\section*{Dual-gain ratio allowed by a signal-to-noise dip}

A pixel with two conversion gains reads small charges at high gain and large charges at low gain. At the switch the signal charge is continuous, but the read noise expressed in electrons rises, so the signal-to-noise ratio falls. This appendix derives the largest ratio of the two gains for which that fall stays within a stated allowance.

\subsection*{Premises and conventions}

Charge is counted in electrons and taken as positive. The subscripts $H$ and $L$ denote high and low gain. The derivation uses the following premises.

\begin{enumerate}
\item The charge $Q$ collected in one exposure is a Poisson variable with mean $s>0$. The mean $s$ is the signal, and it does not depend on the gain used for reading.
\item The output voltage is linear in the charge, with conversion gain $g_H$ or $g_L$ in volts per electron. The gain ratio is $R=g_H/g_L\ge 1$.
\item The readout adds a voltage $u$ with zero mean and variance $\sigma_V^2>0$. It is independent of $Q$, and its variance is the same at both gains.
\item High gain saturates at a mean charge of $N$ electrons. High gain is used for $s<N$ and low gain for $s\ge N$, so the choice depends on the mean exposure and not on the individual reading. High-gain quantities at the switch are the limits of the linear model as $s$ rises to $N$; clipping of individual fluctuations is left out of the model.
\end{enumerate}

The high-gain read noise in electrons is defined as $r=\sigma_V/g_H$. Noise power means the variance of the reading after conversion to electrons. This convention matters, because equal voltage noise corresponds to unequal charge noise when the gains differ.

\subsection*{Noise power at each gain}

For $k=H$ or $k=L$, the output voltage is
\begin{equation}
V_k=g_kQ+u .
\label{eq:voltage}
\end{equation}
Division by the gain gives the charge estimate
\begin{equation}
\hat Q_k=\frac{V_k}{g_k}=Q+\frac{u}{g_k}.
\label{eq:estimate}
\end{equation}
Since $u$ has zero mean, the mean of $\hat Q_k$ is $s$ at either gain.

The variance of $Q$ follows from the Poisson probabilities. The second factorial moment is
\begin{equation}
\langle Q(Q-1)\rangle=\sum_{n=2}^{\infty}n(n-1)\,\frac{e^{-s}s^n}{n!}
=s^2e^{-s}\sum_{m=0}^{\infty}\frac{s^m}{m!}=s^2 ,
\label{eq:factorial}
\end{equation}
where $m=n-2$. Hence
\begin{equation}
\operatorname{Var}(Q)=\langle Q(Q-1)\rangle+\langle Q\rangle-\langle Q\rangle^2
=s^2+s-s^2=s .
\label{eq:poisson}
\end{equation}

The two terms in \eqref{eq:estimate} are independent, so their variances add:
\begin{equation}
P_k(s)=\operatorname{Var}(\hat Q_k)=s+\frac{\sigma_V^2}{g_k^2}.
\label{eq:generalpower}
\end{equation}
At high gain the last term is $r^2$ by definition. At low gain, $g_L=g_H/R$ gives $\sigma_V/g_L=Rr$. Therefore
\begin{equation}
P_H(s)=s+r^2,\qquad P_L(s)=s+R^2r^2 .
\label{eq:powers}
\end{equation}
The gain ratio multiplies the read noise in electrons by $R$ and leaves the shot noise unchanged.

\subsection*{The size of the dip}

The signal-to-noise ratio is the mean signal divided by the standard deviation,
\begin{equation}
\rho_k(s)=\frac{s}{\sqrt{P_k(s)}} .
\label{eq:snr}
\end{equation}
Both branches have the form $\rho^2=s^2/(s+a)$, with $a=r^2$ or $a=R^2r^2$. Differentiation gives
\begin{equation}
\frac{d}{ds}\,\frac{s^2}{s+a}=\frac{s(s+2a)}{(s+a)^2}>0 .
\label{eq:monotone}
\end{equation}
Each branch thus rises with the signal. The high-gain branch approaches its largest value at the upper end of its range, $s\to N$, and the low-gain branch has its smallest value at the start of its range, $s=N$. The largest fall between a smaller and a larger exposure is therefore the fall at the switch.

Signal-to-noise ratios are amplitude ratios, so their level difference in decibels carries the factor 20. The dip is
\begin{equation}
\delta=20\log_{10}\frac{\rho_H(N)}{\rho_L(N)}
=10\log_{10}\frac{P_L(N)}{P_H(N)} ,
\label{eq:dip}
\end{equation}
because the signal $N$ cancels and the square root halves the logarithm. A dip in signal-to-noise ratio and the corresponding jump in noise power consequently have the same value in decibels.

\subsection*{Bound on the gain ratio}

Let the allowed dip be $\Delta>0$ decibels, and define
\begin{equation}
D=10^{\Delta/10}>1 .
\label{eq:allowance}
\end{equation}
The logarithm is increasing, so $\delta\le\Delta$ is equivalent to $P_L(N)\le D\,P_H(N)$. Inserting \eqref{eq:powers} gives
\begin{equation}
N+R^2r^2\le D\,(N+r^2).
\label{eq:condition}
\end{equation}
Subtraction of $N$ from both sides yields the permitted low-gain read-noise power,
\begin{equation}
R^2r^2\le (D-1)N+Dr^2 .
\label{eq:readpower}
\end{equation}
Division by $r^2>0$ gives the result,
\begin{equation}
R^2\le D+(D-1)\frac{N}{r^2} .
\label{eq:result}
\end{equation}
Each step is reversible, so this condition is both necessary and sufficient under the premises. The largest allowed ratio is
\begin{equation}
R_{\max}=\sqrt{D+(D-1)\frac{N}{r^2}} .
\label{eq:rmax}
\end{equation}

Subtracting 1 from its square gives the equivalent form
\begin{equation}
R_{\max}^2-1=(D-1)\left(1+\frac{N}{r^2}\right).
\label{eq:excess}
\end{equation}
The right side is positive, so $R_{\max}>1$ for every positive allowance. It tends to zero as $D\to1$: without an allowance, the two gains must be equal.

When the gain ratio is given instead, \eqref{eq:powers} and \eqref{eq:dip} give the dip directly:
\begin{equation}
\delta=10\log_{10}\left[1+\frac{(R^2-1)r^2}{N+r^2}\right].
\label{eq:inverse}
\end{equation}

\subsection*{Effect of an earlier switch}

Suppose that the switch is placed at a signal $s_0$ with $0<s_0\le N$. The noise-power ratio there is
\begin{equation}
J(s_0)=\frac{s_0+R^2r^2}{s_0+r^2},
\label{eq:jump}
\end{equation}
and its derivative is
\begin{equation}
\frac{dJ}{ds_0}=-\frac{(R^2-1)r^2}{(s_0+r^2)^2}\le0 .
\label{eq:jumpslope}
\end{equation}
For $R>1$ the derivative is negative, so an earlier switch gives a larger jump. Replacing $N$ by $s_0$ in \eqref{eq:result} gives the corresponding bound, which is largest at $s_0=N$. Switching at high-gain saturation therefore permits the largest gain ratio.

\subsection*{Effect of dark charge}

Let the collected charge also contain an independent Poisson dark charge with mean $d<N$, equal for both gains, and let the known mean $d$ be subtracted from the reading. The sum of two independent Poisson variables is a Poisson variable whose mean is the sum of their means. High gain then saturates when $s+d=N$, and the signal at the switch is $N-d$.

The variance of the total collected charge at the switch is still $N$. Subtracting the constant $d$ does not alter it, so the two noise powers remain $N+r^2$ and $N+R^2r^2$. The signal $N-d$ is common to both branches and cancels from the ratio of their signal-to-noise ratios. The bound \eqref{eq:result} is thus unchanged, provided that $N$ denotes the total charge at saturation, including dark charge. The remaining sections return to $d=0$.

\subsection*{Range gained and recovery from the dip}

Two further premises connect the gain ratio to the signal range: both gains saturate at the same output voltage, and the pixel can collect and transfer the charge that reaches this voltage at low gain. If $S_L$ is the low-gain saturation charge, then $g_LS_L=g_HN$, and hence
\begin{equation}
S_L=RN .
\label{eq:fullwell}
\end{equation}
Define dynamic range as the ratio of the largest unsaturated mean charge to the high-gain read noise $r$. In decibels it is
\begin{equation}
\mathrm{DR}=20\log_{10}\frac{RN}{r}
=20\log_{10}\frac{N}{r}+20\log_{10}R .
\label{eq:dr}
\end{equation}
The second term is the extension provided by low gain, and \eqref{eq:rmax} limits it.

The signal at which low gain recovers the signal-to-noise ratio lost at the switch follows from $\rho_L(s_*)=\rho_H(N)$. With
\begin{equation}
q=\rho_H^2(N)=\frac{N^2}{N+r^2},\qquad a=R^2r^2,
\label{eq:qa}
\end{equation}
this condition becomes $s_*^2-qs_*-qa=0$. The product of its roots is $-qa<0$, so one root is positive:
\begin{equation}
s_*=\frac{q+\sqrt{q^2+4qa}}{2}.
\label{eq:recovery}
\end{equation}

For $R>1$, recovery occurs between the switch and low-gain saturation. At the switch, \eqref{eq:powers} gives $\rho_L(N)<\rho_H(N)$. At low-gain saturation,
\begin{equation}
\rho_L^2(RN)=\frac{R^2N^2}{RN+R^2r^2}
=\frac{N^2}{N/R+r^2}>\frac{N^2}{N+r^2}=\rho_H^2(N).
\label{eq:endsnr}
\end{equation}
Since $\rho_L$ increases with signal, it follows that $N<s_*<RN$.

\subsection*{Numerical illustration}

Consider a vehicle image sensor whose high-gain reading saturates at $N=$ 5000 electrons and has read noise $r=$ 2 electrons. The allowed dip is 1 dB. Equation \eqref{eq:allowance} gives $D=$ 1.259, and \eqref{eq:result} becomes $R^2\le$ 324.9. The largest gain ratio is therefore
\begin{equation}
R_{\max}=\text{18.03} .
\label{eq:number}
\end{equation}

At this ratio the low-gain read noise is 36.1 electrons. The total noise at the switch rises from 70.7 to 79.4 electrons, and the signal-to-noise ratio falls from 36.99 dB to 35.99 dB, which uses the full allowance.

The largest gain ratio climbs steeply from 1 as soon as a small dip is allowed, then rises more gently, and at each allowance it is larger for lower read noise. The curves show $R_{\max}$ against the allowed dip $\Delta$ for the read noise of the example and for half and twice that value, with $N$ fixed at 5000 electrons.

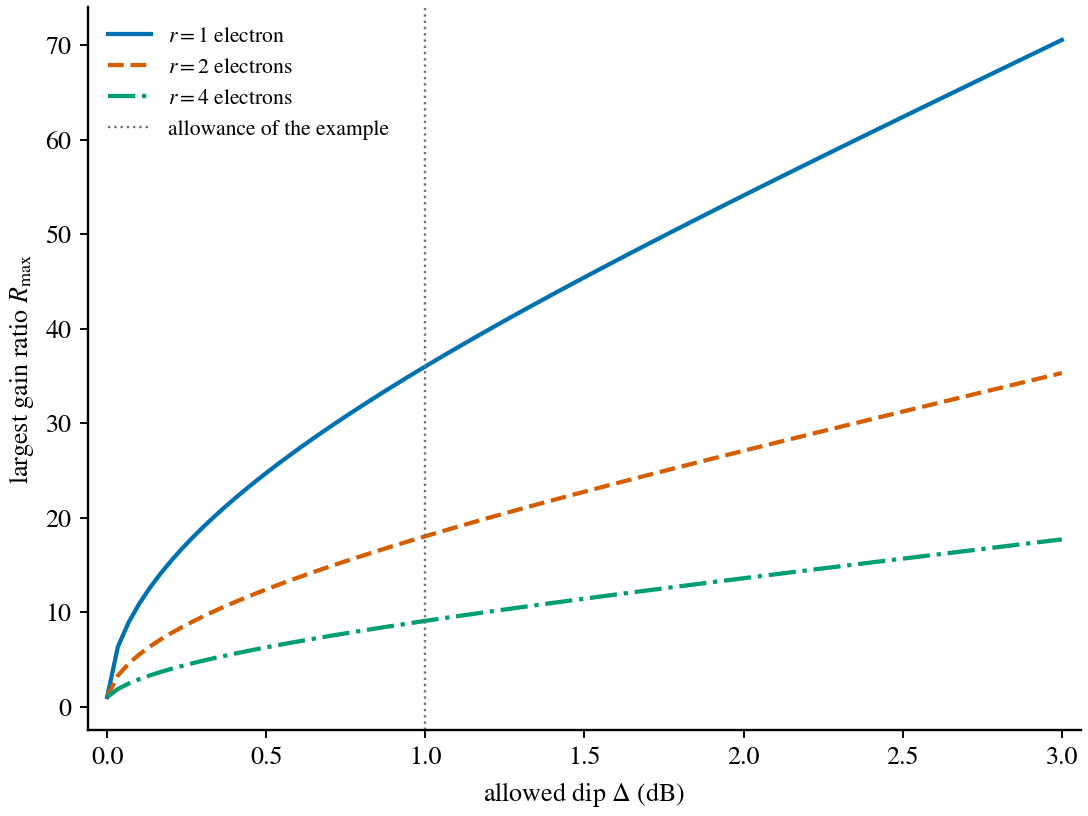

With the equal-voltage saturation premise, low gain extends the saturation charge to 90.1 thousand electrons. The dynamic range is 93.1 dB, of which 25.1 dB comes from the gain ratio. The signal-to-noise ratio regains its value before the switch at 6.07 thousand electrons, or 1.21 times the switching signal.